Gradients in fractional coordinates, cell matrix and metric tensor: a wrong attempt and its repair

The attempt in this section is wrong: it transforms a force as if it were a position, and so sends the atoms of a silicon cell off the line of the force. The conventions and the model stated first are sound and hold throughout.

Conventions and model

The columns of the cell matrix h are the lattice vectors a₁, a₂, a₃. Atom n sits at rₙ = h sₙ, where sₙ holds its fractional coordinates. The metric tensor is g = hᵀh, the volume is V = det h > 0, and h⁻ᵀ is the transpose of h⁻¹. The energy per cell E is differentiable and unchanged by a rigid rotation of cell and atoms together. The Cartesian force is Fₙ = −∂E/∂rₙ and the fractional gradient is Gₙ = ∂E/∂sₙ, both at fixed h. The index n is dropped where a formula holds for each atom. Vectors are columns, matrices are written row by row, and I is the unit matrix.

For the primitive fcc cell of Si with cube edge a,

h = (a/2) [0 1 1; 1 0 1; 1 1 0],  h⁻¹ = (1/a) [−1 1 1; 1 −1 1; 1 1 −1].  (1)

We take an assumed a = 5.4 Å. The two atoms are in equilibrium at s₁ = (0, 0, 0) and s₂ = (1/4, 1/4, 1/4). Let u be the Cartesian displacement of atom 2 relative to atom 1. At fixed cell we adopt a harmonic model, isotropic because of the cubic symmetry:

E = (k/2)|u|²,  F₂ = −k u,  F₁ = k u.  (2)

The relative motion has the reduced mass M/2, so k = (M/2)(2πcν̃)², with c the speed of light and ν̃ the zone-centre optical wavenumber. With M = 28.085 amu and ν̃ = 517 cm⁻¹ (compiled value, Ioffe Institute), k = 13.8 eV/Å². The relaxation starts from u = u₀(1, 0, 0) with u₀ = 0.02 Å, where |F₂| = 0.276 eV/Å and E = 2.76 meV. All numerical results below belong to this model.

The wrong attempt

Steepest descent makes the first-order change δE = Σₙ Gₙᵀδsₙ as negative as possible at a given Cartesian step length, whose square is Σₙ δsₙᵀg δsₙ. A Lagrange multiplier makes g δs proportional to −G, so that

δs = −α g⁻¹G,  (3)

with one step parameter α > 0 for all atoms.

Positions are converted by s = h⁻¹r. The attempt argues that the force is a vector too and converts it in the same way. With a tilde on G to mark the wrong gradient,

G̃ = −h⁻¹F.  (4, wrong)

Inserting this in (3) and using g⁻¹ = h⁻¹h⁻ᵀ gives the Cartesian step

δr = h δs = α (hhᵀ)⁻¹F.  (5, wrong)

For the cell (1),

(hhᵀ)⁻¹ = (1/a²) [3 −1 −1; −1 3 −1; −1 −1 3].  (6)

The two atoms take opposite steps, so at the starting point

G̃₂ = (k u₀/a)(−1, 1, 1),  δu = (2αk u₀/a²)(−3, 1, 1).  (7, wrong)

The wrong answer is that the energy falls when atom 2 moves along a₁, and that the steepest way down from a displacement along x leads along (−3, 1, 1).

The symptom

A finite difference contradicts (7). Increase the first fractional coordinate of atom 2 by t. This adds t a₁ = (ta/2)(0, 1, 1) to u, and (2) gives

E(t) = (k/2)(u₀² + t²a²/2).

The function is even in t. Its central difference about t = 0 vanishes for every t, whereas (7) predicts the slope −k u₀/a.

The units disagree as well. Since s is dimensionless, G is an energy, but (4) is an energy divided by a length squared. Finally, both the energy (2) and the starting displacement are unchanged by a half-turn about the x axis. The steepest direction must share that symmetry, and the y and z components in (7) break it.

A falling energy does not reveal the fault. The matrix (hhᵀ)⁻¹ is positive definite, so (5) points downhill whenever F ≠ 0 and vanishes when F = 0. The wrong step has the same stationary points as the right one.

The faulty line

The fault is in (4). A displacement and a gradient must transform so that their product, the energy change, is the same in both coordinate systems. With δs = h⁻¹δr, equation (4) gives G̃ᵀδs = −Fᵀ(hhᵀ)⁻¹δr. This equals the true change −Fᵀδr for all forces and displacements if and only if hhᵀ = I.

The mended derivation

At fixed cell, δr = h δs, and each atom contributes δE = −Fᵀh δs = −(hᵀF)ᵀδs. Hence

∂E/∂s = −hᵀF.  (8)

The step rule (3) now gives

δs = −α g⁻¹ ∂E/∂s = α h⁻¹F,  δr = αF.  (9)

Thus h⁻¹F is the direction of the step in fractional coordinates. Since G̃ = g⁻¹G, the attempt applied the inverse metric twice.

The cell gradients follow from the same requirement on δE. For a matrix variable X, define ∂E/∂X by δE = tr[(∂E/∂X)ᵀδX]. A change δh at fixed fractional coordinates moves each position by δr = δh s = εr, with ε = δh h⁻¹. The stress σ, positive in tension, is defined by δE = V tr(σᵀε). Cyclic permutation in the trace gives δE = V tr(h⁻¹σᵀδh), so

∂E/∂h = V σ h⁻ᵀ.  (10)

An antisymmetric ε is an infinitesimal rotation and leaves E unchanged. Therefore σ is symmetric, and δE depends on the symmetric part of ε alone. That part is fixed by the change of the metric:

δg = δhᵀh + hᵀδh = hᵀ(ε + εᵀ)h,  (ε + εᵀ)/2 = (1/2) h⁻ᵀδg h⁻¹.

Substitution gives δE = (V/2) tr(h⁻¹σh⁻ᵀδg). Also V = √(det g) and δ(ln det g) = tr(g⁻¹δg). Hence

∂E/∂g = (V/2) h⁻¹σh⁻ᵀ,  ∂V/∂g = (V/2) g⁻¹.  (11)

These are symmetric matrices, and the trace runs over all nine entries. If g₁₂ = g₂₁ is treated as one independent variable, the derivative with respect to it is twice the corresponding entry of (11). For a hydrostatic stress σ = −pI, equation (11) reduces to ∂E/∂g = −p ∂V/∂g, which is δE = −p δV.

A rotation h → Qh with QᵀQ = I leaves g unchanged. Conversely, if two right-handed cells h and h′ have the same metric, Q = h′h⁻¹ satisfies QᵀQ = I and det Q = 1, so it is a rotation. The six independent components of g therefore fix the size and shape of the cell and remove the three rotations contained in the nine components of h.

The size of the error

At the starting point, (8) and (4) give

right: G₂ = (k u₀a/2)(0, 1, 1) = (0, 0.745, 0.745) eV,

wrong: G̃₂ = (−0.0511, 0.0511, 0.0511) eV/Å².

The Euclidean norms of these triples have the ratio a²/√6. The wrong triple is too small by a factor of 11.9 if lengths are entered in ångströms, and of 42.5 if they are entered in bohrs. A rescaling of α absorbs this factor but cannot correct the direction.

The right step (9) gives δu = −2αk u, and α = 1/(2k) = 0.0362 Å²/eV reaches the minimum in one step. The wrong step makes an angle θ with the force, where cos θ = 3/√11 by (7), or θ = 25.2°.

Now choose α at each step to minimise E along the step direction. Then u loses its projection on that direction, and E is multiplied by sin²θ. The first wrong step ends at u = (u₀/11)(2, 3, 3). It leaves 2/11 of the energy, 0.502 meV, and creates displacements of 0.00545 Å along both y and z. By (6), the second step runs along −(0, 1, 1) and ends at u = (2u₀/11)(1, 0, 0), a scaled copy of the start.

The path therefore zigzags, with each step multiplying the energy by 2/11 and the force by √(2/11). Bringing the force below a tolerance of 0.0001 eV/Å takes 10 steps instead of one.

For a general displacement, let w be the fraction of |u|² that lies along the bond direction (1, 1, 1). The matrix (6) has the eigenvalue 1/a² along this direction and 4/a² in the plane perpendicular to it, so

cos θ = (4 − 3w)/√(16 − 15w).  (12)

The start along x has w = 1/3. The minimum of (12) lies at w = 4/5, where cos θ = 4/5, θ = 36.9° and one step leaves 9/25 of the energy. At w = 0 and w = 1 the angle vanishes. A test displacement along this bond, or perpendicular to it, therefore shows no error of direction, while one along a cube axis exposes it.

The fraction w runs in the plot from 0 (u perpendicular to the bond) to 1 (u along it), and the curve is the angle θ from (12), which does not depend on a, k or |u|. The angle rises through 25.2° for a displacement along a cube axis to 36.9° at w = 4/5. It then falls steeply to zero, so even a displacement only slightly off the bond shows a clear error of direction.

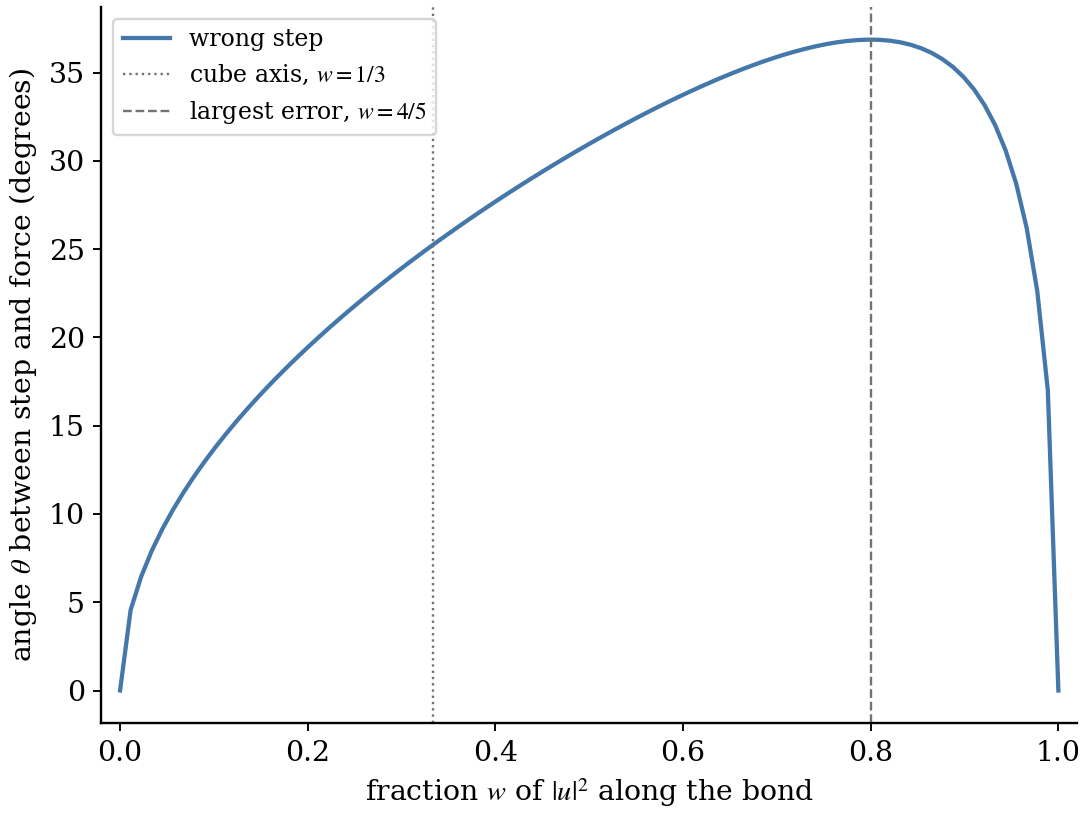

